\section*{Speckle floor in laser dark-field inspection}

In dark-field inspection the specularly reflected beam misses the collection aperture, so a detector pixel records scattered light. We call the light scattered by the roughness of a particle-free surface \emph{haze}. A particle is detected as an excess count above the haze, and the fluctuation of the haze count from place to place is the noise against which this excess is judged. The \emph{speckle floor} is the relative fluctuation that remains when the exposure grows without limit.

\subsection*{Conventions and premises}

Intensities are expressed as expected photocounts per exposure, with the detector efficiency included. The symbol $W$ denotes the expected count in one pixel for a given piece of surface under a given illumination, and $n$ denotes the integer count recorded. Angle brackets and $\mathrm{Var}$ refer to the ensemble of statistically identical pieces of surface and, for $n$, to the randomness of counting as well. The mean haze count is $N=\langle W\rangle>0$.

\begin{description}
\item[P1. Modes.] The haze in a pixel consists of $M$ modes that are orthogonal in space, polarisation or time, so their intensities add. Their complex amplitudes $a_m$ are statistically independent and have equal mean strength $\langle|a_m|^2\rangle=N/M$.
\item[P2. Gaussian amplitudes.] Each amplitude is a zero-mean circular complex Gaussian variable. By the central limit theorem, this is the limit of a sum of many independent, identically distributed contributions of finite variance and uniformly random phase.
\item[P3. Counting.] For fixed $W$, the count $n$ is Poisson distributed with mean $W$. The detector has no dark counts, read noise, gain variation or saturation.
\item[P4. Particle.] A particle adds its intensity to the haze without an interference term, and its mean contribution is $S>0$. Scattering is linear, so $S$ and $N$ are both proportional to the exposure and the particle-to-haze ratio $r=S/N$ is independent of it.
\item[P5. Decision.] The count of a single pixel is compared with the known ensemble mean $N$. No earlier record of the same piece of surface is subtracted.
\end{description}

\subsection*{Step 1: the intensity of one mode}

By P2, an amplitude $a$ of mean strength $w=\langle|a|^2\rangle$ has the probability density
\begin{equation}
p(a)=\frac{1}{\pi w}\,e^{-|a|^2/w}
\end{equation}
in the complex plane. Write $a=\sqrt{x}\,e^{i\theta}$, where $x$ is the intensity. The area element becomes $d^2a=\frac12\,dx\,d\theta$, and integration over $\theta$ gives a factor $2\pi$, which leaves
\begin{equation}
p(x)=\frac{1}{w}\,e^{-x/w},\qquad x\ge 0.
\end{equation}
Integration by parts gives $\langle x\rangle=w$ and $\langle x^2\rangle=2w^2$. Hence
\begin{equation}\label{eq:one}
\mathrm{Var}\,x=2w^2-w^2=w^2 .
\end{equation}
The standard deviation of a single mode equals its mean.

\subsection*{Step 2: the sum over modes}

By P1, $W=\sum_m x_m$ with $x_m=|a_m|^2$ and $w=N/M$. The square of this sum contains $M$ diagonal terms, each of mean $2w^2$. It also contains $M(M-1)$ cross terms, each of mean $w^2$ because the modes are independent. Therefore
\begin{equation}
\langle W^2\rangle=\bigl[2M+M(M-1)\bigr]\frac{N^2}{M^2}=N^2+\frac{N^2}{M},
\end{equation}
and subtracting $\langle W\rangle^2=N^2$ gives
\begin{equation}\label{eq:varW}
\mathrm{Var}\,W=\frac{N^2}{M}.
\end{equation}

\subsection*{Step 3: photon counting}

By P3, the probability of $n$ counts at fixed $W$ is $P(n|W)=e^{-W}W^n/n!$. Shifting the summation index by one and by two, respectively, reproduces the exponential series:
\begin{equation}
\sum_{n=0}^{\infty}n\,P(n|W)=W,\qquad
\sum_{n=0}^{\infty}n(n-1)\,P(n|W)=W^2 .
\end{equation}
Averaging over $W$ gives $\langle n\rangle=N$ and $\langle n^2\rangle=\langle W^2\rangle+N$. Thus, for any distribution of $W$ with finite variance,
\begin{equation}\label{eq:total}
\mathrm{Var}\,n=N+\mathrm{Var}\,W .
\end{equation}
Inserting Eq.~\eqref{eq:varW} yields the variance of the haze count,
\begin{equation}\label{eq:var}
\boxed{\;\sigma^2\equiv\mathrm{Var}\,n=N+\frac{N^2}{M}\;}
\end{equation}
The first term is shot noise and the second is speckle. Their ratio, speckle to shot noise, is $N/M$, the mean count per mode. \emph{Speckle therefore dominates the variance when $N>M$.} The relative fluctuation is
\begin{equation}
\frac{\sigma}{N}=\sqrt{\frac1N+\frac1M},
\end{equation}
which decreases towards the floor $1/\sqrt{M}$ as $N\to\infty$ at fixed $M$.

\subsection*{Step 4: the signal-to-noise ratio}

By P4, a pixel containing a particle has mean count $N+S$. Following P5, we define the signal-to-noise ratio as the mean excess $S$ divided by the standard deviation of a \emph{particle-free} pixel. With $S=rN$ and Eq.~\eqref{eq:var},
\begin{equation}\label{eq:snr}
\mathrm{SNR}=\frac{S}{\sqrt{N+N^2/M}}=\frac{r\sqrt{M}}{\sqrt{1+M/N}} .
\end{equation}
The last denominator exceeds one for every finite $N$, so
\begin{equation}\label{eq:bound}
\boxed{\;\mathrm{SNR}<\sqrt{M}\,\frac{S}{N}=r\sqrt{M}\;}
\end{equation}
At fixed $r$ and $M$, the derivative of $\mathrm{SNR}^2=r^2NM/(N+M)$ with respect to $N$ is $r^2M^2/(N+M)^2$, which is positive. The SNR thus rises monotonically with exposure. For $N\ll M$ it follows the shot-noise law $r\sqrt{N}$. At $N=M$ it has reached $1/\sqrt2$ of the ceiling $r\sqrt{M}$, and for $N\to\infty$ it tends to that ceiling, because the signal and the speckle standard deviation both grow in proportion to $N$.

To reach a target $\mathrm{SNR}=z$, we solve $z^2(N+M)=r^2NM$ for the haze count:
\begin{equation}\label{eq:need}
N_z=\frac{z^2M}{r^2M-z^2}.
\end{equation}
This is finite and positive when $r>z/\sqrt{M}$. A particle with $r\le z/\sqrt{M}$ does not reach the target at any exposure.

\subsection*{Step 5: modes of unequal strength}

Now let $J$ independent Gaussian modes have mean strengths $w_j$ with $\sum_j w_j=N$. Variances of independent terms add, so Eq.~\eqref{eq:one} gives $\mathrm{Var}\,W=\sum_j w_j^2$. Define the effective mode number by
\begin{equation}\label{eq:meff}
M_{\mathrm{eff}}=\frac{N^2}{\mathrm{Var}\,W}.
\end{equation}
By Eq.~\eqref{eq:total}, Eqs.~\eqref{eq:var}--\eqref{eq:need} then hold with $M_{\mathrm{eff}}$ in place of $M$, whether or not it is an integer. The Cauchy--Schwarz inequality $(\sum_j w_j)^2\le J\sum_j w_j^2$ shows that $M_{\mathrm{eff}}\le J$, with equality for equal strengths.

\subsection*{Step 6: the modes supplied by a rotating diffuser}

To obtain the mode number for a pulsed laser, we replace P1 by the following model.

\begin{description}
\item[D1. Surface.] The pixel collects one spatial mode in one polarisation and views the same piece of surface throughout the exposure. The illumination comprises $L$ orthogonal angular modes. The surface couples mode $l$ to the collected mode with an amplitude $t_l$, and the $t_l$ are independent circular Gaussian variables with $\langle|t_l|^2\rangle=1$.
\item[D2. Diffuser.] The exposure consists of $K$ pulses of equal energy that do not overlap in time. Each pulse is coherent and is divided equally among the $L$ modes. During pulse $k$ the diffuser gives mode $l$ a constant phase $\phi_{kl}$. These phases are uniformly distributed and independent of each other and of the surface. The ensemble now includes them.
\end{description}

Let $t$ be the column vector of the $t_l$, and let $u_k$ be the unit vector with components $e^{-i\phi_{kl}}/\sqrt{L}$. The collected amplitude in pulse $k$ is proportional to $u_k^\dagger t$, and the intensities of the pulses add:
\begin{equation}
W=\frac{N}{K}\sum_{k=1}^{K}|u_k^\dagger t|^2=t^\dagger G\,t,
\qquad
G=\frac{N}{K}\sum_{k=1}^{K}u_ku_k^\dagger .
\end{equation}
The matrix $G$ is Hermitian and positive semidefinite, so a unitary transformation diagonalises it with eigenvalues $w_j\ge0$. The density of $t$, namely $\pi^{-L}e^{-t^\dagger t}$, is unchanged by this transformation. At fixed phases, $W$ is therefore a sum of independent Gaussian modes of strengths $w_j$, as in Step 5. Its mean is $\mathrm{tr}\,G=N$ and its variance is
\begin{equation}\label{eq:trace}
\sum_j w_j^2=\mathrm{tr}\,G^2=\frac{N^2}{K^2}\sum_{k,k'}|u_k^\dagger u_{k'}|^2 .
\end{equation}
The $K$ terms with $k=k'$ each equal one. For $k\ne k'$ the differences $\delta_l=\phi_{kl}-\phi_{k'l}$ are independent and uniform modulo $2\pi$, so terms with $l\ne l'$ average to zero in
\begin{equation}
\bigl\langle|u_k^\dagger u_{k'}|^2\bigr\rangle
=\frac{1}{L^2}\sum_{l,l'}\bigl\langle e^{i(\delta_l-\delta_{l'})}\bigr\rangle=\frac1L .
\end{equation}
The mean of $W$ at fixed phases does not depend on those phases. By the law of total variance, $\mathrm{Var}\,W$ is then the phase average of Eq.~\eqref{eq:trace}, which is $(N^2/K^2)\,[K+K(K-1)/L]$. Equation~\eqref{eq:meff} gives
\begin{equation}\label{eq:diffuser}
M_{\mathrm{eff}}=\frac{KL}{K+L-1}.
\end{equation}
Since $K+L-1$ is at least as large as either $K$ or $L$, we have $M_{\mathrm{eff}}\le\min(K,L)$. For $K\to\infty$, $M_{\mathrm{eff}}$ tends to $L$: further pulses recombine the same $L$ surface amplitudes, and the SNR stays below $r\sqrt{L}$. If the diffuser is stopped, all $u_k$ coincide, Eq.~\eqref{eq:trace} equals $N^2$, and $M_{\mathrm{eff}}=1$.

\subsection*{Numerical illustration: a mask blank at 193 nm}

Consider a model mask blank inspected at $\lambda=193$~nm with $K=40$ pulses per exposure. The following parameters are assumed, and the results belong to this model:
\begin{itemize}
\item $L=25$ illumination modes;
\item a mean fluence per pulse on the blank of $\Phi=1$~mJ/cm$^2$;
\item a square pixel of side $d=1000$~nm, referred to the blank;
\item a mean fraction $H$ of the incident energy scattered by roughness into the collected mode, equal to 1.0 parts per million;
\item a particle cross-section for scattering into the collected mode of $C_p=2$~nm$^2$, averaged over the diffuser phases;
\item a detection efficiency $\eta=0.5$.
\end{itemize}
The photon energy is $E_\gamma=hc/\lambda=6.42$~eV. Dividing each detected energy by $E_\gamma$ gives
\begin{equation}
N=\frac{\eta K\Phi Hd^2}{E_\gamma},\qquad
S=\frac{\eta K\Phi C_p}{E_\gamma},\qquad
r=\frac{C_p}{Hd^2}.
\end{equation}
The values are $N=194$, $S=389$ and $r=2$. Equation~\eqref{eq:diffuser} gives $M_{\mathrm{eff}}=15.6$, so speckle dominates: its variance is 12.4 times the shot-noise variance. The standard deviation of the haze is $\sigma=51.1$ counts, and the SNR is 7.61, against a ceiling of 7.91. The table shows the effect of changing the fluence at fixed $K$ and $L$.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$\Phi$ (mJ/cm$^2$) & $N$ & $N/M_{\mathrm{eff}}$ & $r\sqrt{N}$ & SNR, Eq.~\eqref{eq:snr} \\
\hline
0.01 & 1.94 & 0.124 & 2.79 & 2.63 \\
0.10 & 19.4 & 1.24 & 8.82 & 5.89 \\
1.00 & 194 & 12.4 & 27.9 & 7.61 \\
10.00 & 1943 & 124 & 88.2 & 7.87 \\
\hline
\end{tabular}
\end{center}

The crossover $N=M_{\mathrm{eff}}$ lies at $\Phi=0.0804$~mJ/cm$^2$. Raising the fluence tenfold from the assumed value improves the SNR by 3.5\%. Stopping the diffuser at the assumed fluence lowers the SNR to 1.99, whereas an unlimited number of pulses through the rotating diffuser raises the ceiling to $r\sqrt{L}=10$.

For a target $z=6$, Eq.~\eqref{eq:need} requires $N_z=21.2$, which corresponds to a fluence of 0.109~mJ/cm$^2$. With these $K$ pulses and $L$ illumination modes, a particle whose cross-section is at or below $zHd^2/\sqrt{M_{\mathrm{eff}}}=1.52$~nm$^2$ misses the target at every fluence.

The plot below shows the SNR of Eq.~\eqref{eq:snr} against the fluence for $r=2$, $K=40$ and $L=25$. With the diffuser rotating, the SNR follows the shot-noise law $r\sqrt{N}$ at low fluence, bends over around the crossover $N=M_{\mathrm{eff}}$ and passes the target $z=6$ on its way to the ceiling of 7.91. With the diffuser stopped, $M_{\mathrm{eff}}=1$ and the SNR levels off at $r$, below the target at every fluence.

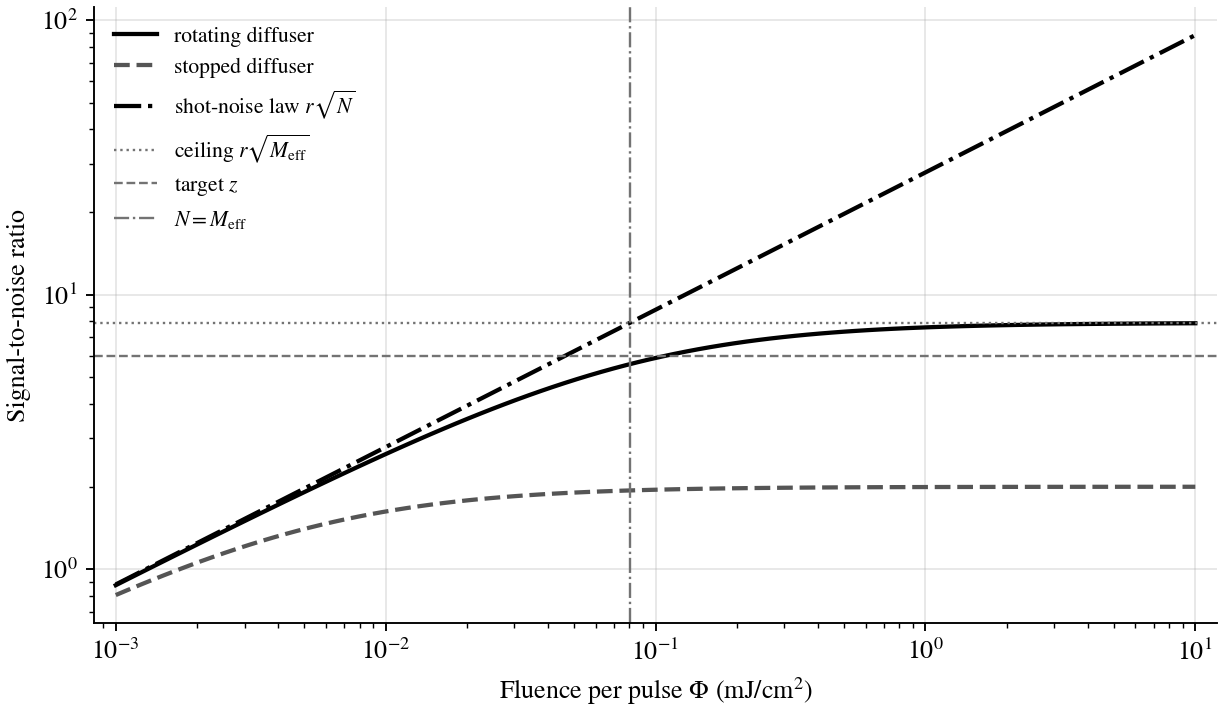

